# The second virial coefficient of Lennard-Jones and Mie gases as a closed series

The second virial coefficient $B_2(T)$ is the first correction to the ideal-gas law in the density expansion

$$Z=\frac{pV_m}{RT}=1+\frac{B_2(T)}{V_m}+O(V_m^{-2}). \tag{1}$$

Here $Z$ is the compressibility factor, $p$ the pressure, $T$ the absolute temperature and $V_m$ the molar volume, so that $B_2$ is a volume per mole. The gas constant is $R=N_Ak$, with Avogadro's constant $N_A$ and Boltzmann's constant $k$. Three premises hold throughout:

1. The gas consists of one species, and the centres of its particles move by classical mechanics.
2. The potential energy is a sum of pair terms $u(r)$, where $r$ is the distance between two centres. Internal states, such as rotation and vibration, are independent of the positions.
3. The density is low enough for the expansions in activity and density to converge, and the limit of infinite volume is taken coefficient by coefficient.

## Problem 1. From the partition function to one integral

*Show that*

$$B_2=-2\pi N_A\int_0^\infty f(r)\,r^2\,dr,\qquad f(r)=e^{-u(r)/kT}-1, \tag{2}$$

*provided that the integral converges absolutely.*

**Solution.** In a volume $V$ the grand partition function is

$$\Xi=\sum_{N=0}^\infty \frac{z^N}{N!}\,Q_N .$$

The activity $z$ is $e^{\mu/kT}$ times the one-particle partition function per unit volume, where $\mu$ is the chemical potential. It absorbs the momentum integrals and the internal states. The configuration integral $Q_N$ is the Boltzmann factor of the potential energy integrated over the positions of $N$ particles.

Thus $Q_0=1$ and $Q_1=V$. Writing the Boltzmann factor of a pair as $1+f$, with $f$ the Mayer function of (2), gives

$$Q_2=V^2+VI,\qquad I=4\pi\int_0^\infty f(r)\,r^2\,dr,$$

up to a wall term whose ratio to $V$ vanishes as $V\to\infty$. In $pV/kT=\ln\Xi$ the terms in $V^2$ cancel, and the pressure and the number density $\rho$ become

$$\frac{p}{kT}=z+\frac{I}{2}z^2+O(z^3),\qquad \rho=z\frac{\partial}{\partial z}\frac{p}{kT}=z+Iz^2+O(z^3).$$

The second series inverts to $z=\rho-I\rho^2+O(\rho^3)$. Inserted in the first, it gives $p/kT=\rho-I\rho^2/2+O(\rho^3)$. With $\rho=N_A/V_m$, comparison with (1) yields $B_2=-N_AI/2$, which is (2).

Distances at which $u>0$ have $f<0$ and raise $B_2$. Distances at which $u<0$ lower it.

## Problem 2. The Mie potential in reduced form

*The Mie $n$–$m$ potential is*

$$u(r)=C\varepsilon\left[\left(\frac{\sigma}{r}\right)^{n}-\left(\frac{\sigma}{r}\right)^{m}\right],\qquad n>m>0. \tag{3}$$

*Choose $C$ so that the depth of the well is $\varepsilon$. Write (2) without dimensions, and find the exponents for which it converges.*

**Solution.** The potential crosses zero at $r=\sigma$. Its derivative vanishes at $r_{\min}=\sigma(n/m)^{1/(n-m)}$. Define the exponent ratio $q=m/n$, which lies between 0 and 1. At the minimum the repulsive term is $q$ times the attractive term in magnitude, and $(\sigma/r_{\min})^m=q^{q/(1-q)}$. Hence $u(r_{\min})=-C\varepsilon(1-q)\,q^{q/(1-q)}$, which equals $-\varepsilon$ for

$$C=\frac{q^{-q/(1-q)}}{1-q}=\frac{n}{n-m}\left(\frac nm\right)^{m/(n-m)}. \tag{4}$$

The Lennard-Jones potential is the case $n=12$, $m=6$, for which $C=4$.

Now introduce

$$x=\frac r\sigma,\qquad T^*=\frac{kT}{\varepsilon},\qquad a=\frac{C}{T^*},\qquad b_0=\frac{2\pi}{3}N_A\sigma^3 .$$

The volume $b_0$ is the value of (2) for hard spheres of diameter $\sigma$, which have $f=-1$ inside that distance and $f=0$ outside. In these variables (2) reads

$$B^*\equiv\frac{B_2}{b_0}=3\int_0^\infty\left[1-e^{-ax^{-n}}\,e^{ax^{-m}}\right]x^2\,dx. \tag{5}$$

As $x\to0$ the bracket tends to 1, so the lower end is integrable. At large $x$ the integrand behaves as $-a\,x^{2-m}$, so the integral converges for $m>3$ and diverges for $m\le3$. From here on, $n>m>3$ and $T^*>0$.

By (5), all gases of this family with the same pair of exponents share one curve $B^*(T^*)$. The diameter $\sigma$ sets the volume scale, and the well depth $\varepsilon$ sets the temperature scale.

## Problem 3. Two integrals over the repulsive Boltzmann factor

*(a) Evaluate (5) with the attraction removed. (b) Evaluate the integral of $x^{2-jm}e^{-ax^{-n}}$ over $x>0$ for $j=1,2,\dots$ Use Euler's integral $\Gamma(s)=\int_0^\infty w^{s-1}e^{-w}\,dw$, valid for $s>0$.*

**Solution.** (a) Integrate by parts, with $3x^2$ as the derivative of $x^3$. The boundary term $x^3(1-e^{-ax^{-n}})$ vanishes at the origin. It also vanishes at infinity, where it behaves as $a\,x^{3-n}$ with $n>3$. What remains is the integral of $x^3$ against the derivative of $e^{-ax^{-n}}$. The substitution $w=ax^{-n}$ turns $x^3$ into $(a/w)^{3/n}$, so

$$3\int_0^\infty\left(1-e^{-ax^{-n}}\right)x^2\,dx=a^{3/n}\int_0^\infty w^{-3/n}e^{-w}\,dw=a^{3/n}\,\Gamma\!\left(1-\frac3n\right). \tag{6}$$

The repulsive term of (3) equals $kT$ at the distance $\sigma a^{1/n}$. Apart from the gamma function, (6) is therefore the reduced coefficient of hard spheres with that diameter, which shrinks as the temperature rises.

(b) The same substitution has $|dx|=x\,dw/(nw)$ and $x^{3-jm}=(w/a)^{s_j}$, where $s_j=(jm-3)/n$. It gives

$$\int_0^\infty x^{2-jm}e^{-ax^{-n}}\,dx=\frac{a^{-s_j}}{n}\,\Gamma(s_j),\qquad s_j=\frac{jm-3}{n}. \tag{7}$$

Since $m>3$, the argument $s_j$ is positive for every $j\ge1$, as Euler's integral requires.

## Problem 4. The Mie series

*Expand the attractive exponential in (5), integrate term by term, and justify the interchange of sum and integral.*

**Solution.** Keep the repulsive exponential whole, because it is the factor that makes each power $x^{2-jm}$ integrable at the origin. The power series of the attractive exponential splits the bracket of (5) into

$$1-e^{-ax^{-n}}e^{ax^{-m}}=\left(1-e^{-ax^{-n}}\right)-\sum_{j=1}^\infty\frac{a^j}{j!}\,x^{-jm}\,e^{-ax^{-n}} .$$

Every term under the summation sign is positive, so the monotone convergence theorem allows integration term by term. The resulting sum is finite, since it is the difference between the convergent integrals (6) and (5). With (6) and (7),

$$B^*=a^{3/n}\,\Gamma\!\left(1-\frac3n\right)-\frac3n\sum_{j=1}^\infty\frac{\Gamma(s_j)}{j!}\,a^{\,j-s_j}.$$

The first term can be taken into the sum. The definition of $s_j$ gives $s_0=-3/n$, and the recurrence $\Gamma(1+s)=s\,\Gamma(s)$, which defines the gamma function between $-1$ and 0, gives $\Gamma(1-3/n)=-(3/n)\,\Gamma(s_0)$. The result is the **Mie series**

$$\frac{B_2}{b_0}=\sum_{j=0}^\infty c_j,\qquad c_j=-\frac{3}{n\,j!}\,\Gamma\!\left(\frac{jm-3}{n}\right)\left(\frac{C}{T^*}\right)^{[(n-m)j+3]/n}. \tag{8}$$

The argument placed no upper limit on $a$, so the series converges for every $T^*>0$. Its term $c_0$ is the positive contribution (6) of the repulsion. All later terms are negative, and $c_j$ is of order $j$ in the attraction.

## Problem 5. The Lennard-Jones series

*Specialise (8) to $n=12$, $m=6$. Find the leading term, and find a recurrence that generates all coefficients from the first two.*

**Solution.** The prefactor $3/n$ becomes $1/4$, the argument of the gamma function becomes $(2j-1)/4$, and the exponent becomes $(2j+1)/4$. With $C=4$ the constant in the power is $4^{(2j+1)/4}=2^{j+1/2}$. This gives the **Lennard-Jones series**

$$\boxed{\;\frac{B_2}{b_0}=-\sum_{j=0}^\infty\frac{2^{\,j+1/2}}{4\,j!}\,\Gamma\!\left(\frac{2j-1}{4}\right)(T^*)^{-(2j+1)/4}\;} \tag{9}$$

Write it as $B^*=\sum_j g_j\,(T^*)^{-(2j+1)/4}$. Since $\Gamma(-1/4)=-4\,\Gamma(3/4)$, the first two coefficients are

$$g_0=\sqrt2\,\Gamma(3/4),\qquad g_1=-\frac{\Gamma(1/4)}{\sqrt2}.$$

The leading term is therefore 1.733 $(T^*)^{-1/4}$.

Raising $j$ by 2 multiplies the power of 2 by 4, the gamma function by $(2j-1)/4$, and the factorial by $(j+1)(j+2)$. Hence

$$g_{j+2}=\frac{2j-1}{(j+1)(j+2)}\,g_j. \tag{10}$$

For example, $g_2=-g_0/2$ and $g_3=g_1/6$. Two values of the gamma function thus suffice for the whole series, whose first coefficients are:

| $j$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| $g_j$ | 1.7330 | -2.5637 | -0.8665 | -0.4273 | -0.2166 | -0.1068 |

## Problem 6. Where to stop the sum

*Bound the error made by stopping the Mie series after the term $j=J$. Apply the bound to the Lennard-Jones gas at $T^*=1$.*

**Solution.** Successive arguments of the gamma function differ by $s_{j+1}-s_j=q$. For $j\ge1$, the ratio of successive terms of (8) is therefore

$$\frac{c_{j+1}}{c_j}=\frac{a^{1-q}}{j+1}\,\frac{\Gamma(s_j+q)}{\Gamma(s_j)} .$$

The logarithm of the gamma function is convex for positive arguments. For $s>0$ and $0<q<1$ this implies

$$\Gamma(s+q)\le\Gamma(s)^{1-q}\,\Gamma(s+1)^q=s^q\,\Gamma(s).$$

Also $s_j<q(j+1)$, so the ratio is less than $q^q\,[a/(j+1)]^{1-q}$. Inserting $a=C/T^*$ with $C$ from (4) cancels the factor $q^q$:

$$0<\frac{c_{j+1}}{c_j}<\theta_j,\qquad \theta_j=\left[(1-q)(j+1)\,T^*\right]^{-(1-q)}. \tag{11}$$

At any fixed temperature $\theta_j$ decreases to zero as $j$ grows, which proves the convergence a second time. It is below 1 once $j+1>1/[(1-q)T^*]$, and this threshold moves to higher $j$ as the gas is cooled.

Let $S_J$ be the sum of the terms from $j=0$ to $J$. The omitted terms are all negative, and each is smaller in magnitude than $\theta_{J+1}$ times the omitted term before it. Comparison with a geometric series gives

$$0<S_J-B^*<\frac{|c_{J+1}|}{1-\theta_{J+1}}\qquad\text{if }\theta_{J+1}<1. \tag{12}$$

The partial sums thus approach $B^*$ from above, and the first omitted term supplies the error bound.

For the Lennard-Jones gas at $T^*=1$ we have $c_j=g_j$ and $\theta_{J+1}=\sqrt{2/(J+2)}$. The sum $S_{40}$ = -2.53808, whose own bound is 7.6 × 10⁻²¹, serves as the reference value:

| $J$ | $S_J$ | $S_J-S_{40}$ | Bound (12) |
|---|---|---|---|
| 2 | -1.69719 | 0.841 | 1.46 |
| 5 | -2.44792 | 0.0902 | 0.109 |
| 10 | -2.53707 | 0.00101 | 0.00108 |
| 15 | -2.53808 | 4.97 × 10⁻⁶ | 5.15 × 10⁻⁶ |

Numerical integration of (5) gives -2.53808, in agreement with the series. In the remaining problems, sums are carried to $j=40$ unless another limit is named.

## Problem 7. The Boyle temperature

*The Boyle temperature $T_B$ is the temperature at which $B_2=0$. Show that each Mie gas has one such temperature and no second one, and find it for the Lennard-Jones gas.*

**Solution.** Put $y=a^{1-q}$. The power of $a$ in the term $c_j$ is then $a^{3/n}y^j$, so (8) factors into

$$B^*=a^{3/n}P(y),\qquad P(y)=\Gamma\!\left(1-\frac3n\right)-\frac3n\sum_{j=1}^\infty\frac{\Gamma(s_j)}{j!}\,y^j. \tag{13}$$

The constant term of $P$ is positive and all its other coefficients are negative. As $y$ runs from 0 to infinity, $P$ therefore decreases strictly from a positive value to $-\infty$ and has a single zero $y_B$. Since $y$ falls as the temperature rises, $B_2$ is negative below, and positive above, the reduced temperature

$$T_B^*=\frac{kT_B}{\varepsilon}=C\,y_B^{-1/(1-q)}. \tag{14}$$

As $T^*\to\infty$, $P$ tends to its constant term, so the ratio of $B^*$ to the leading term $c_0$ tends to 1.

For the Lennard-Jones gas, the first two terms of (9) cancel at $T^*=(g_1/g_0)^2$ = 2.188. The remaining terms make $B^*$ negative there, so this value is a lower bound on $T_B^*$. Solving $P(y)=0$ with the higher terms included gives $y_B$ = 1.082 and $T_B^*$ = 3.418.

## Problem 8. Steepening the repulsion

*Hold $m$, $\varepsilon$ and $\sigma$ fixed and increase $n$. Find what happens to the attractive tail, obtain the limit of the series as $n\to\infty$, and tabulate the Boyle temperature for $m=6$.*

**Solution.** At large distance the potential (3) approaches $-C\varepsilon(\sigma/r)^m$, so $C$ measures the strength of the tail. Differentiating the logarithm of (4) gives

$$\frac{d\ln C}{dq}=-\frac{\ln q}{(1-q)^2}>0 .$$

Increasing $n$ lowers $q$ and hence lowers $C$. At fixed well depth and diameter, a steeper repulsion thus comes with a weaker tail. As $n\to\infty$, $q\ln q\to0$ and $C\to1$.

To take the limit of the series, use $\Gamma(s_j)=\Gamma(1+s_j)/s_j$ to write

$$c_j=-\frac{3\,\Gamma(1+s_j)}{j!\,(jm-3)}\,a^{\,j-s_j}.$$

At fixed $j$, $s_j\to0$ and $a\to1/T^*$. For all $n\ge2m$, (11) gives $\theta_j<1/2$ once $j+1>8/T^*$. The terms therefore have a geometric bound common to all these $n$, and the limit may be taken term by term:

$$\lim_{n\to\infty}B^*=1-3\sum_{j=1}^\infty\frac{(T^*)^{-j}}{j!\,(jm-3)}. \tag{15}$$

This is the coefficient of hard spheres with the attraction $-\varepsilon(\sigma/r)^m$ outside the core. For that potential the core contributes 1 to $B^*$, and expanding $e^{x^{-m}/T^*}-1$ on $x>1$ reproduces the sum in (15).

For $m=6$, equations (4), (14) and (15) give:

| $n$ | 12 | 18 | 24 | 36 | $\infty$ |
|---|---|---|---|---|---|
| $C$ | 4 | 2.598 | 2.117 | 1.717 | 1 |
| $T_B^*$ | 3.418 | 2.558 | 2.196 | 1.864 | 1.171 |

The reduced Boyle temperature falls from each column to the next. To reach the same Boyle temperature in kelvin, the steeper of any two of these potentials needs the deeper well.

## Problem 9. A steep Mie model of carbon tetrafluoride

*Model the process gas carbon tetrafluoride, CF₄, as spherical particles with the potential (3) and these assumed parameters: $n$ = 36, $m$ = 6, $\varepsilon/k$ = 270 K and $\sigma$ = 0.44 nm. The results of this problem and the next are those of the model.*

*(a) Find $B_2$ at $T_0$ = 300 K with an error bound, and find the Boyle temperature. (b) Compare the model with two Lennard-Jones gases: one with the same $\varepsilon$ and $\sigma$, and one matched to have the same $T_B$ and the same $B_2(T_0)$.*

**Solution.** (a) With these exponents $q=1/6$, and (4) and (8) become

$$B_2=-\frac{b_0}{12}\sum_{j=0}^\infty\frac{1}{j!}\,\Gamma\!\left(\frac{2j-1}{12}\right)\left(\frac{C}{T^*}\right)^{(10j+1)/12},\qquad C=\frac65\,6^{1/5}. \tag{16}$$

The volume scale is $b_0$ = 107.4 cm³/mol. At $T_0$ the reduced temperature is $T^*$ = 1.111, so $a$ = 1.545. The first terms are:

| $j$ | $b_0c_j$ (cm³/mol) |
|---|---|
| 0 | 117.60 |
| 1 | -153.45 |
| 2 | -34.77 |
| 3 | -9.77 |
| 4 | -2.52 |
| 5 | -0.58 |
| 6 | -0.12 |

Their sum is -83.62 cm³/mol. Equation (11) gives $\theta_7$ = 0.188, so by (12) the full value lies below this sum by less than 0.028 cm³/mol. Carrying the sum further gives

$B_2(T_0)$ = -83.65 cm³/mol.

The table of Problem 8 gives $T_B=T_B^*\,\varepsilon/k$ = 503 K. This lies above $T_0$, in agreement with the negative sign of $B_2(T_0)$.

(b) The first Lennard-Jones gas follows from (9) with unchanged $b_0$ and $T^*$. For the matched gas, mark the parameters with a prime. Equal Boyle temperatures require that $\varepsilon'/k$ be $T_B$ divided by 3.418, which is 147.2 K. Equal coefficients at $T_0$ then require

$$b_0'=\frac{B_2(T_0)}{B^*_{\mathrm{LJ}}(kT_0/\varepsilon')},$$

where $B^*_{\mathrm{LJ}}$ is the series (9). This gives $b_0'$ = 139.9 cm³/mol and $\sigma'=\sigma\,(b_0'/b_0)^{1/3}$ = 0.481 nm. The three gases have the following coefficients, in cm³/mol:

| $T$ (K) | Mie model | Lennard-Jones, same $\varepsilon$ and $\sigma$ | Lennard-Jones, matched |
|---|---|---|---|
| 200 | -214.0 | -458.5 | -204.0 |
| 300 | -83.6 | -226.5 | -83.6 |
| 400 | -29.9 | -132.3 | -30.3 |
| 700 | 29.9 | -28.9 | 30.5 |

Carrying $\varepsilon$ and $\sigma$ over to the Lennard-Jones form strengthens the tail by the factor $4/C$ = 2.33 and multiplies $B_2(T_0)$ by 2.71.

The matched gas reproduces both target values with a shallower well and a larger diameter than the Mie model. A well depth inferred from these two values therefore depends on the repulsive exponent chosen. The matching does not make the curves coincide: at 200 K the coefficient of the matched gas is smaller in magnitude than that of the Mie model by 4.7 %.

Compared with the Mie model ($n$ = 36, $m$ = 6, $\varepsilon/k$ = 270 K, $\sigma$ = 0.44 nm), the Lennard-Jones gas with the same $\varepsilon$ and $\sigma$ has a lower $B_2(T)$ over the whole plotted range and reaches zero only at 923 K. The curve of the matched gas meets that of the Mie model at $T_0$ = 300 K and $T_B$ = 503 K. It stays close to it between and above these temperatures, but lies increasingly above it as the gas is cooled below $T_0$.

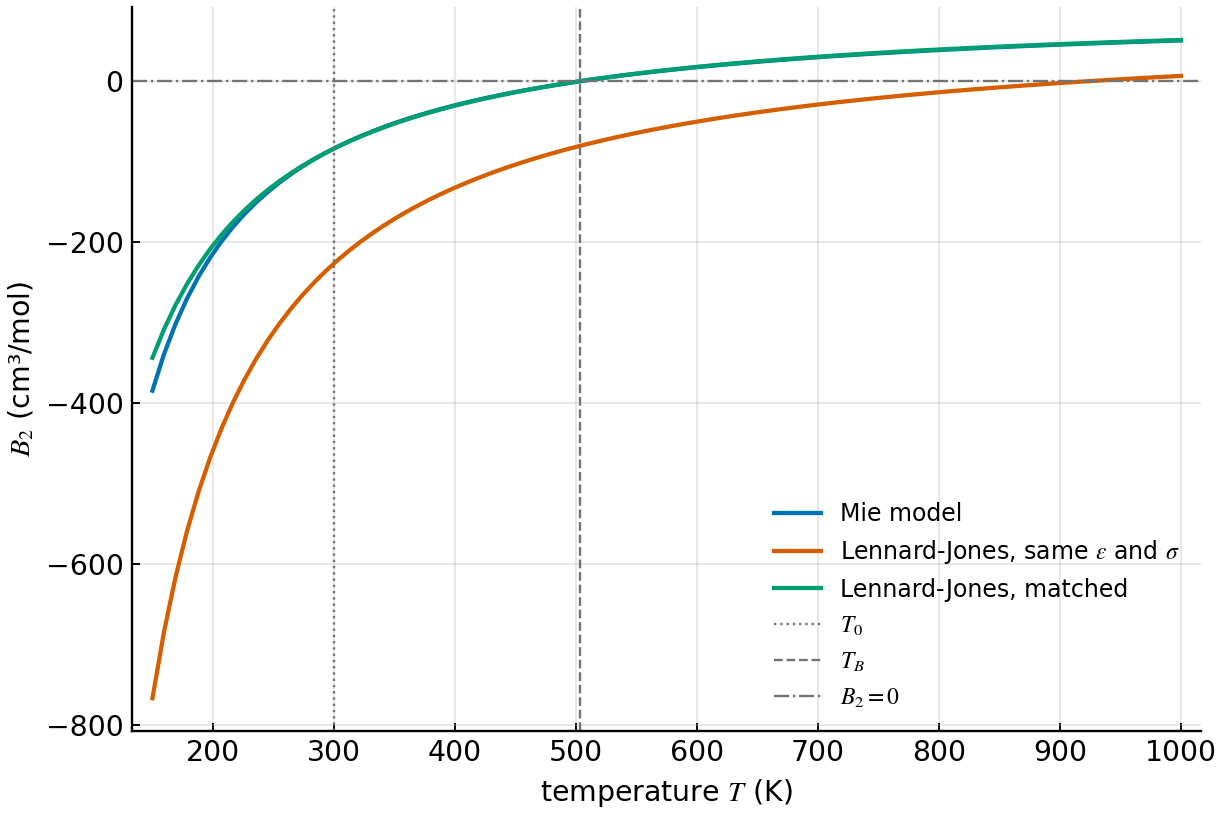

## Problem 10. Metering the model gas from a vessel

*A rigid vessel of volume $V$ = 1000 cm³ holds the CF₄ model gas at $T_0$ = 300 K and $p$ = 500 kPa. Gas is drawn off at constant temperature, and the pressure falls at 100 Pa/s. Take the virial expansion, cut off after its first order in pressure, as the equation of state.*

*Find the amount of gas and the molar flow, and compare them with the ideal-gas values. Up to what pressure does the ideal-gas flow stay within $\delta$ = 0.1 % of the model's flow?*

**Solution.** To lowest order $1/V_m=p/RT$. Inserting this in the correction term of (1) gives the equation of state and the amount of gas $\nu=V/V_m$:

$$Z=1+\frac{B_2\,p}{RT},\qquad \nu=\frac{pV}{RT+B_2\,p}=\frac{pV}{ZRT}. \tag{17}$$

With $B_2(T_0)$ from Problem 9, $Z$ = 0.9832. The vessel holds 0.2039 mol, against 0.2005 mol from the ideal-gas law. Measured relative to the model's value, the ideal-gas amount is too low by $1-Z$ = 1.68 %.

At constant temperature $B_2$ is constant. Differentiating (17) with respect to the time $t$ gives the outflow

$$\Phi=-\frac{d\nu}{dt}=-\frac{VRT}{(RT+B_2\,p)^2}\,\frac{dp}{dt}=-\frac{V}{Z^2RT}\,\frac{dp}{dt}. \tag{18}$$

The model's flow is 4.147 × 10⁻⁵ mol/s, and the ideal-gas formula, which has $Z=1$, gives 4.009 × 10⁻⁵ mol/s. The ideal-gas flow is too low by $1-Z^2$ = 3.33 %. Since $1-Z^2=(1-Z)(1+Z)$, the relative error in the flow is twice that in the amount, to first order in pressure. The Lennard-Jones gas with the same $\varepsilon$ and $\sigma$ would put the flow error at 8.88 %.

For negative $B_2$, the requirement $1-Z^2\le\delta$ means $Z\ge\sqrt{1-\delta}$, or

$$p\le\frac{RT}{|B_2|}\left(1-\sqrt{1-\delta}\right).$$

For the CF₄ model at 300 K, the ideal-gas flow stays within 0.1 % of the model's flow up to a pressure of 14.9 kPa.